# When do silver caps first touch?

## The problem

Consider a model of silver islands grown on flat silicon dioxide by atomic layer deposition. The islands are equal spherical caps centred on a square lattice. All deposited silver sits in these caps, no further islands form, and the contact angle stays fixed during growth.

Two conventions are used throughout:

- The **contact angle** $\theta$ is measured through the silver, between the substrate plane and the tangent to the cap at its rim. A hemisphere has $\theta=\pi/2$, a right angle.
- The **mean thickness** $h$ is the volume of silver divided by the substrate area. Bare substrate between the islands counts in that area.

The data are assumed parameters of the model, so the results belong to the model:

| Quantity | Symbol | Assumed value |
|---|---|---|
| Islands per substrate area | $n_s$ | 2.5 × 10¹¹ cm$^{-2}$ |
| Contact angle, first case | $\theta_1$ | 84° |
| Contact angle, second case | $\theta_2$ | 96° |
| Mean thickness added per cycle, constant from the first cycle | $g$ | 0.05 nm |

Find:

1. the lattice spacing $a$;
2. a formula for the mean thickness at first contact when $\theta\le\pi/2$, with its values for $\theta_1$ and for hemispheres;
3. the cycle in which caps of angle $\theta_1$ first touch;
4. the gap between neighbouring bases when half of that contact thickness has been deposited;
5. the mean thickness at first contact for $\theta_2$.

## The solution

### Step 1: From island density to spacing

**Pause and predict.** How many islands belong to one square cell of side $a$?

One island belongs to each cell, so $n_s a^2=1$ and

$$a=\frac{1}{\sqrt{n_s}}.$$

With the density inserted,

$a$ = 1/√(2.5 × 10¹¹ cm$^{-2}$) = 2.00 × 10⁻⁶ cm = 20 nm.

### Step 2: The volume of one cap

Let $R$ be the radius of the sphere from which the cap is cut, and let $z$ be the height above the substrate. The sphere's centre lies at $z=-R\cos\theta$. For an acute contact angle this is below the substrate surface; for an obtuse one it is above.

**Pause and predict.** What is the radius of the horizontal disc that the cap has at height $z$?

The vertical distance from the sphere's centre is $z+R\cos\theta$. Pythagoras' theorem gives the disc radius $\rho$:

$$\rho^2(z)=R^2-(z+R\cos\theta)^2.$$

The top of the cap is at $z=R(1-\cos\theta)$. Adding the discs gives

$$V=\int_0^{R(1-\cos\theta)}\pi\left[R^2-(z+R\cos\theta)^2\right]dz.$$

Substitute $u=z+R\cos\theta$, which runs from $R\cos\theta$ to $R$:

$$V=\pi\left[R^2u-\frac{u^3}{3}\right]_{R\cos\theta}^{R}
=\frac{\pi R^3}{3}\left(2-3\cos\theta+\cos^3\theta\right).$$

At $\theta=\pi/2$ this becomes $2\pi R^3/3$, half the volume of a sphere.

### Step 3: Where contact happens

**Pause and predict.** For $\theta\le\pi/2$, do neighbouring caps meet at the substrate or higher up?

Look at $\rho^2(z)$. When $\cos\theta\ge0$, the term $(z+R\cos\theta)^2$ grows with $z$, so the discs shrink upwards. The widest disc is the base, whose radius is

$$r=\rho(0)=R\sin\theta.$$

The nearest neighbours are a distance $a$ apart, while diagonal neighbours are $\sqrt2\,a$ apart. First contact therefore occurs between nearest neighbours, at their bases, when $2r=a$. This fixes the sphere radius:

$$R=\frac{a}{2\sin\theta}.$$

### Step 4: The mean thickness

Each cell has area $a^2$ and holds one cap.

**Pause and predict.** After you insert $R$ and divide by $a^2$, which power of $a$ remains?

The volume contains $a^3$, so one power remains:

$$h=\frac{V}{a^2}
=\frac{\pi a\left(2-3\cos\theta+\cos^3\theta\right)}{24\sin^3\theta},
\qquad 0<\theta\le\frac{\pi}{2}.$$

For hemispheres, $\cos\theta=0$ and $\sin\theta=1$, which gives

$$h_{\mathrm{hemi}}=\frac{\pi a}{12}.$$

A second route confirms this. A hemisphere's mean height over its own base is $(2\pi R^3/3)/(\pi R^2)=2R/3$. At contact $R=a/2$, so that mean height is $a/3$. The bases cover the fraction $\pi(a/2)^2/a^2=\pi/4$ of the substrate. The product of $a/3$ and $\pi/4$ is $\pi a/12$.

### Step 5: Put in the numbers

For hemispheres,

$h_{\mathrm{hemi}}$ = π × 20 nm / 12 = 5.236 nm.

**Pause and predict.** Will the flatter caps of angle $\theta_1$ touch at a larger or a smaller mean thickness?

At contact both kinds of cap have the same base diameter $a$. The flatter cap holds less silver above that base, so its mean thickness is smaller. The two trigonometric factors are

- $2-3\cos\theta_1+\cos^3\theta_1$ = 1.6876;
- $\sin^3\theta_1$ = 0.98366.

Hence

$h_1$ = π × 20 nm × 1.6876 / (24 × 0.98366) = 4.491 nm.

### Step 6: Check the result with a slope

An estimate near a right angle needs the derivative of $h$. The variable $t=\tan(\theta/2)$ makes it short. With

$$\cos\theta=\frac{1-t^2}{1+t^2},\qquad \sin\theta=\frac{2t}{1+t^2},$$

and the factorisation $2-3\cos\theta+\cos^3\theta=(1-\cos\theta)^2(2+\cos\theta)$, the contact formula becomes

$$h=\frac{\pi a}{48}\,t\,(3+t^2).$$

Since $dt/d\theta=(1+t^2)/2$,

$$\frac{dh}{d\theta}=\frac{\pi a}{32}(1+t^2)^2.$$

At $\theta=\pi/2$, where $t=1$, the slope is $\pi a/8$ per radian. In the model this equals 0.137 nm per degree.

**Pause and predict.** The slope increases with $\theta$. Does the tangent line at $\pi/2$ lie above or below the curve at $\theta_1$?

An increasing slope means a convex curve, so the tangent lies below it. The angle $\theta_1$ is 6° below a right angle, and the tangent estimate is

5.236 nm − 6° × 0.1371 nm/° = 4.414 nm.

This is below $h_1$ by 0.078 nm, on the side that convexity requires.

### Step 7: From thickness to cycles

After $N$ cycles the mean thickness is $Ng$. Contact requires $Ng\ge h_1$.

**Pause and predict.** Should a fractional value of $h_1/g$ be rounded up or down?

The ratio is

$h_1/g$ = 4.491 nm / (0.05 nm) = 89.83.

The whole number of cycles just below this ratio leaves the caps separate. Rounding up gives first contact in cycle **90**.

### Step 8: The gap at half the contact thickness

**Pause and predict.** When half of $h_1$ has been deposited, is the base diameter half of $a$?

At fixed contact angle, all lengths of a cap grow in proportion. Its volume, and with it the mean thickness, therefore scales as the cube of its base diameter $d$. Since $d=a$ at thickness $h_1$,

$$\left(\frac{d}{a}\right)^3=\frac12,\qquad d=2^{-1/3}a.$$

The base diameter is 15.9 nm, and the remaining gap is

$a-d$ = 20 nm − 15.9 nm = 4.13 nm.

The diameter exceeds half the spacing because the cube root of one half exceeds one half. The second half of the silver closes this remaining gap.

### Step 9: Cross the right angle

The second contact angle, 96°, is obtuse.

**Pause and predict.** Which part of the contact argument must change: the volume or the place of contact?

The volume integral in Step 2 holds for both signs of $\cos\theta$. The place of contact changes. The sphere's centre now lies above the substrate, so the widest disc is the sphere's equator, of radius $R$. Neighbours touch there when $2R=a$, which gives

$$h=\frac{\pi a}{24}\left(2-3\cos\theta+\cos^3\theta\right),
\qquad \frac{\pi}{2}\le\theta<\pi.$$

The factor $\sin^3\theta$ has gone from the denominator. For $\theta_2$ the bracket equals 2.3124, so

$h_2$ = π × 20 nm × 2.3124 / 24 = 6.054 nm.

If the acute-angle formula were used here, it would give 6.155 nm. That larger value describes bases that touch while the wider equators already overlap, so it comes after first contact.

**Pause and predict.** Does the curve $h(\theta)$ have a kink where the two formulas meet?

Both formulas give $\pi a/12$ at $\theta=\pi/2$. The derivative of the obtuse-angle formula is

$$\frac{dh}{d\theta}=\frac{\pi a}{8}\sin^3\theta,$$

which equals $\pi a/8$ at the right angle. This matches the slope found in Step 6. Value and slope are both continuous, so there is no kink.

The curve of first contact passes smoothly through the right angle, where the curve for touching bases separates from it and rises more steeply. Both show the mean thickness $h$ against the contact angle $\theta$ at the fixed lattice spacing $a$ = 20 nm. Up to the right angle they coincide, because the caps first touch at their bases.

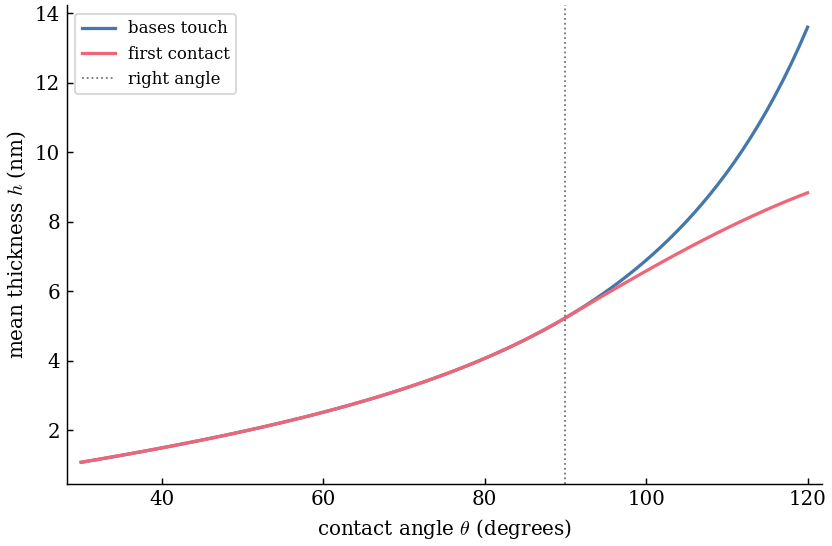

## Answers

| Quantity | Result in the model |
|---|---|
| Lattice spacing $a$ | 20 nm |
| Contact thickness at 84° | 4.49 nm |
| Contact thickness for hemispheres | 5.24 nm |
| Contact thickness at 96° | 6.05 nm |
| Cycle of first contact at 84° | 90 |
| Base gap at half the contact thickness, 84° | 4.13 nm |

For contact angles up to a right angle, the result is

$$\boxed{h=\frac{\pi a\left(2-3\cos\theta+\cos^3\theta\right)}{24\sin^3\theta}}$$

It rests on equal spherical caps, a square lattice, a flat substrate and silver that is held entirely in the caps.